Overlay failure of stacked hole joints

A memory array built from k decks has its vertical holes etched deck by deck, and each hole has to land on the one beneath it. The aim is the probability that one joint fails to align, and from it the probability that a whole stack of k holes aligns. The results to be derived are

p = exp(−m²/(2s²)) for the failure of one joint,
P = [1 − exp(−m²/(2s²))]^(k−1) for the alignment of the whole stack,

where m is the radial margin of a joint and s is the standard deviation of the overlay error along each axis.

PREMISES AND CONVENTIONS

Number the decks 1, 2, …, k from the bottom, with k ≥ 2. Joint j is the place where the hole of deck j+1 meets the top of deck j.

Premise 1 (shape). The foot of the upper hole is a disc of radius a. The landing area beneath it is a disc of radius b, with b > a. If a landing plug is present, the landing area is the top face of the plug.

Premise 2 (criterion). A joint is aligned when the whole foot lies on the landing area, and it fails otherwise. A stack is aligned when each of its joints is aligned.

Premise 3 (error at one joint). Let (X, Y) be the position of the foot's centre measured from the centre of the landing area. X and Y are independent Gaussian variables with mean zero and the same standard deviation s > 0.

Premise 4 (different joints). The displacement vectors of different joints are mutually independent, and all joints share the same m and s.

The symbol s belongs to one axis of a relative displacement: upper hole against landing area. It is neither the deviation of the radial distance nor the placement error of a single deck against a distant reference. Both distinctions return below.

STEP 1. FROM TWO RADII TO ONE MARGIN

Pause and predict: the foot's centre is displaced by a distance r = √(X² + Y²). What is the largest r for which the foot still lies wholly on the landing area?

Put the origin at the centre of the landing area. Any point of the foot is at most a away from the foot's centre, which is itself at distance r from the origin. By the triangle inequality the point is at most r + a from the origin. If r + a ≤ b, the whole foot is therefore on the landing area.

Conversely, start at the foot's centre and go a further distance a straight away from the origin. (If r = 0, any direction serves.) The point reached belongs to the foot and lies at distance r + a from the origin. If r + a > b, this point is off the landing area, and the joint fails.

The joint is thus aligned if and only if r ≤ b − a. This defines the radial margin:

m = b − a.

A plug that enlarges the landing radius by w, with the foot unchanged, enlarges the margin by the same w.

STEP 2. THE DENSITY IN THE PLANE

Pause and predict: each axis has the density exp(−x²/(2s²)) / (s√(2π)). What is the density of the pair (X, Y), and on which combination of x and y does it depend?

Independence lets the two densities be multiplied:

f(x, y) = [1/(2πs²)] exp(−(x² + y²)/(2s²)).

The exponent contains x² + y² = r². The density is the same in all directions, because the two deviations are equal and the two means vanish.

A tempting shortcut is to demand |X| ≤ m and |Y| ≤ m separately. That gives the alignment probability [erf(m/(s√2))]², which belongs to a square of side 2m. The square contains the disc r ≤ m and also four corners where r > m. In those corners the joint has failed by Step 1, yet the shortcut counts it as aligned. Since f is positive there, the shortcut understates the failure probability. The region of integration has to be the disc.

STEP 3. THE DENSITY OF THE DISTANCE

Pause and predict: the density f is highest at r = 0. Is r = 0 also the most probable distance?

Change to polar coordinates, x = r cos φ and y = r sin φ. The Jacobian determinant is

(cos φ)(r cos φ) − (−r sin φ)(sin φ) = r,

so dx dy = r dr dφ. Integrating over φ from 0 to 2π gives a factor 2π, because f does not depend on φ. The density of the distance is

g(r) = 2π r · [1/(2πs²)] exp(−r²/(2s²)) = (r/s²) exp(−r²/(2s²)), r ≥ 0.

This is the Rayleigh density. Its derivative is

g′(r) = (1/s²)(1 − r²/s²) exp(−r²/(2s²)),

which is positive for r < s and negative for r > s. The most probable distance is r = s, and g vanishes at r = 0. The answer to the question is no: a ring of radius r and width dr has area 2πr dr, which shrinks to zero at the centre.

STEP 4. THE FAILURE PROBABILITY OF ONE JOINT

Pause and predict: the failure probability is the integral of g from m to infinity. Which substitution turns the factor r dr/s² into a plain differential?

Take u = r²/(2s²). Then du = r dr/s². The lower limit r = m becomes u = m²/(2s²), and the upper limit stays at infinity. Hence

p = ∫ from m to ∞ of (r/s²) exp(−r²/(2s²)) dr
  = ∫ from m²/(2s²) to ∞ of exp(−u) du
  = exp(−m²/(2s²)).

Two limits check the form. At m = 0 the formula gives p = 1: a vanishing margin tolerates no displacement, and a displacement of zero has probability zero. As m grows without bound at fixed s, p tends to 0.

STEP 5. WHICH DEVIATION GOES INTO THE FORMULA?

Pause and predict: suppose an overlay report states the root-mean-square radial error ρ = √⟨r²⟩ instead of s. May ρ be inserted in place of s?

Compute the mean square with the same substitution, r² = 2s²u:

⟨r²⟩ = ∫ from 0 to ∞ of r² g(r) dr = 2s² ∫ from 0 to ∞ of u exp(−u) du = 2s².

The last integral equals 1. So ρ² = 2s², and the failure probability in terms of ρ is

p = exp(−m²/ρ²).

Inserting ρ where s belongs would give exp(−m²/(2ρ²)) = exp(−m²/(4s²)), which is the square root of the correct p. As 0 < p < 1 for m > 0, the square root is larger than p, and the mistake overstates the failure probability.

STEP 6. WHAT A WIDER LANDING AREA BUYS

Pause and predict: a plug raises the margin from m₀ to m₀ + w. Does the failure probability fall by a factor that depends on w alone?

Divide the two failure probabilities:

p(m₀ + w)/p(m₀) = exp(−[(m₀ + w)² − m₀²]/(2s²)) = exp(−w(2m₀ + w)/(2s²)).

The starting margin m₀ appears in the exponent. The same widening w reduces p by a larger factor when the joint already had a larger margin.

STEP 7. FROM ONE JOINT TO A STACK

Pause and predict: how many factors does the alignment probability of k decks contain, k or k − 1?

Joint j connects deck j to deck j+1, so j runs from 1 to k − 1. The bottom hole has no memory hole beneath it in this count. There are k − 1 joints.

By Premise 2 the stack is aligned when joints 1, 2, …, k − 1 are all aligned. Each of these events depends on the displacement at its own joint. By Premise 4 those displacements are mutually independent, so the events are independent too and their probabilities multiply:

P = (1 − p)(1 − p)…(1 − p), with k − 1 factors,

P = [1 − exp(−m²/(2s²))]^(k−1).

For k = 2 this reduces to 1 − p, the alignment probability of a single joint.

STEP 8. WHAT INDEPENDENCE OF THE JOINTS REQUIRES

Pause and predict: let every deck be aligned to one common reference, with independent placement errors from deck to deck. Are the displacements at neighbouring joints then independent?

Let e₁, e₂, e₃ be the x-errors of three successive decks against the reference. They are independent Gaussian variables with mean zero and deviation σ. The displacements at the two joints are

d₁ = e₂ − e₁ and d₂ = e₃ − e₂.

Each has variance σ² + σ² = 2σ². Their covariance comes from the shared error e₂, which enters d₁ with a plus sign and d₂ with a minus sign:

⟨d₁d₂⟩ = −⟨e₂²⟩ = −σ².

The covariance is not zero, so the joints are not independent, and Premise 4 is violated. If the y-errors follow the same law independently of the x-errors, Premise 3 still holds at each joint with s² = 2σ². The result for one joint then survives as p = exp(−m²/(4σ²)), but the multiplication in Step 7 loses its justification.

A bound remains. The probability that at least one of several events occurs is at most the sum of their probabilities (Boole's inequality), whether or not the events are independent. Therefore

1 − P ≤ (k − 1)p, or P ≥ 1 − (k − 1)p.

This holds under Premises 1 to 3 with equal m and s at all joints. Premise 4 is what replaces the bound by the product formula. It is met, for example, when each deck is aligned directly to the deck beneath it and each such alignment contributes a fresh, independent error.

STEP 9. ONE STACK AND MANY STACKS

Pause and predict: an array contains N stacks, each with alignment probability P. Is the probability that all N align equal to P raised to the power N?

The premises describe the joints within one stack and say nothing about how different stacks are related. Two cases show that this matters. If the displacements in different stacks are independent, all N stacks align with probability P^N. If instead each deck shifts as a rigid whole, so that all stacks share the same displacement at a given joint, then all N align together or fail together, and the probability is P.

The expected number of failed stacks is N(1 − P) in both cases, because the mean of a sum is the sum of the means with or without independence.

STEP 10. TURNING THE RESULT AROUND

Pause and predict: a target P* between 0 and 1 is set for the alignment of one stack. Which operation comes first in solving for m?

Undo the power first. The condition P = P* gives

1 − exp(−m²/(2s²)) = P*^(1/(k−1)).

Isolate the exponential and take the logarithm:

m²/(2s²) = −ln(1 − P*^(1/(k−1))).

The right-hand side is positive, since the argument of the logarithm lies between 0 and 1. The required margin is

m* = s √[−2 ln(1 − P*^(1/(k−1)))].

P increases with m, so any margin of at least m* meets the target. Read the other way, a fixed margin m meets the target when s is at most

s* = m / √[−2 ln(1 − P*^(1/(k−1)))].

NUMERICAL ILLUSTRATION: A LANDING PLUG WITH A MARGIN OF 25 nm

Consider a model stack of 4 decks in which a landing plug widens each joint to a margin m = 25 nm. The per-axis overlay deviation is assumed to be s = 7 nm. The foot of the upper hole has an assumed radius a = 40 nm, and the lower hole by itself has an assumed top radius of 55 nm. All joints satisfy Premises 1 to 4.

The plug radius follows from Step 1: b = a + m = 65 nm. Without the plug the margin would be m₀ = 15 nm, so the plug adds w = 10 nm.

Pause and predict: by what factor does the plug reduce the failure probability of one joint? Estimate it from Step 6 before reading on.

With the plug, the exponent is m²/(2s²) = 6.38, and one joint fails with probability

p = 0.00170.

Without the plug, the same formula with m₀ gives

p₀ = 0.101.

The plug reduces the failure probability of a joint by a factor of 59.2.

The stack has k − 1 = 3 joints. With plugs it aligns with probability

P = 0.9949,

and it fails with probability 1 − P = 0.00509. Without plugs the alignment probability would be 0.727.

Now set a target of P* = 0.999 for one stack. Step 10 gives a required margin

m* = 28.0 nm,

which exceeds the 25 nm available. At the assumed overlay deviation the plug therefore misses this target. Keeping the margin at 25 nm and improving the overlay instead, the target is met when s is at most s* = 6.25 nm. These values are results of the model with its assumed radii and overlay deviation.

How large must the margin be for a stack to meet the target? The plot shows the failure probabilities p of one joint and 1 − P of a stack of 4 decks against the margin m, with the overlay deviation held at s = 7 nm. At the margin with the plug, the stack curve still lies above the allowed failure probability 1 − P* = 0.001, and it comes down to this level only at m* = 28.0 nm.

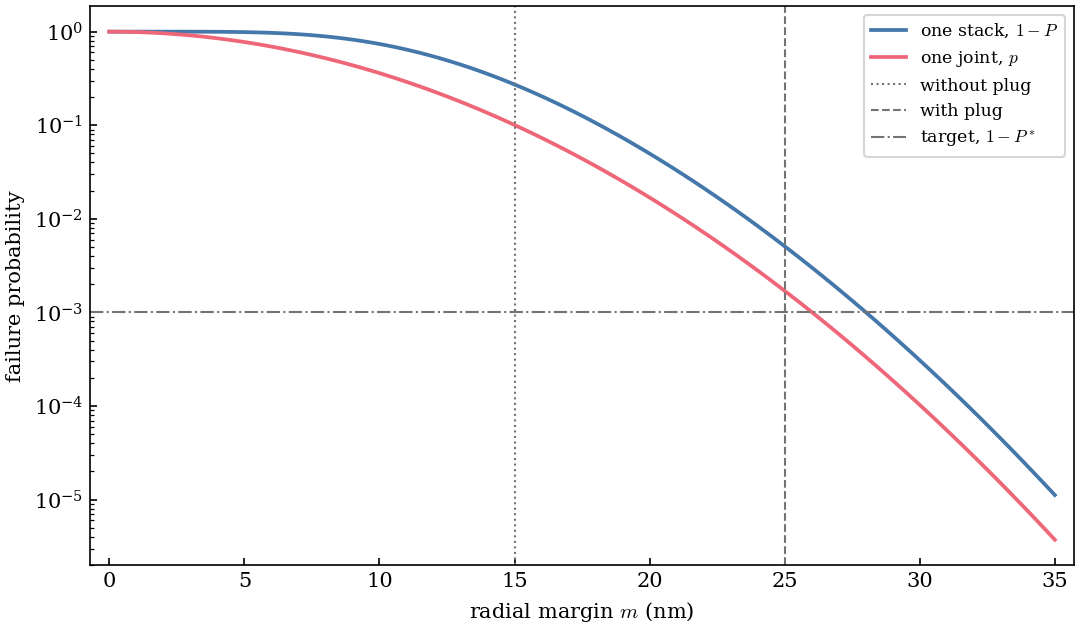

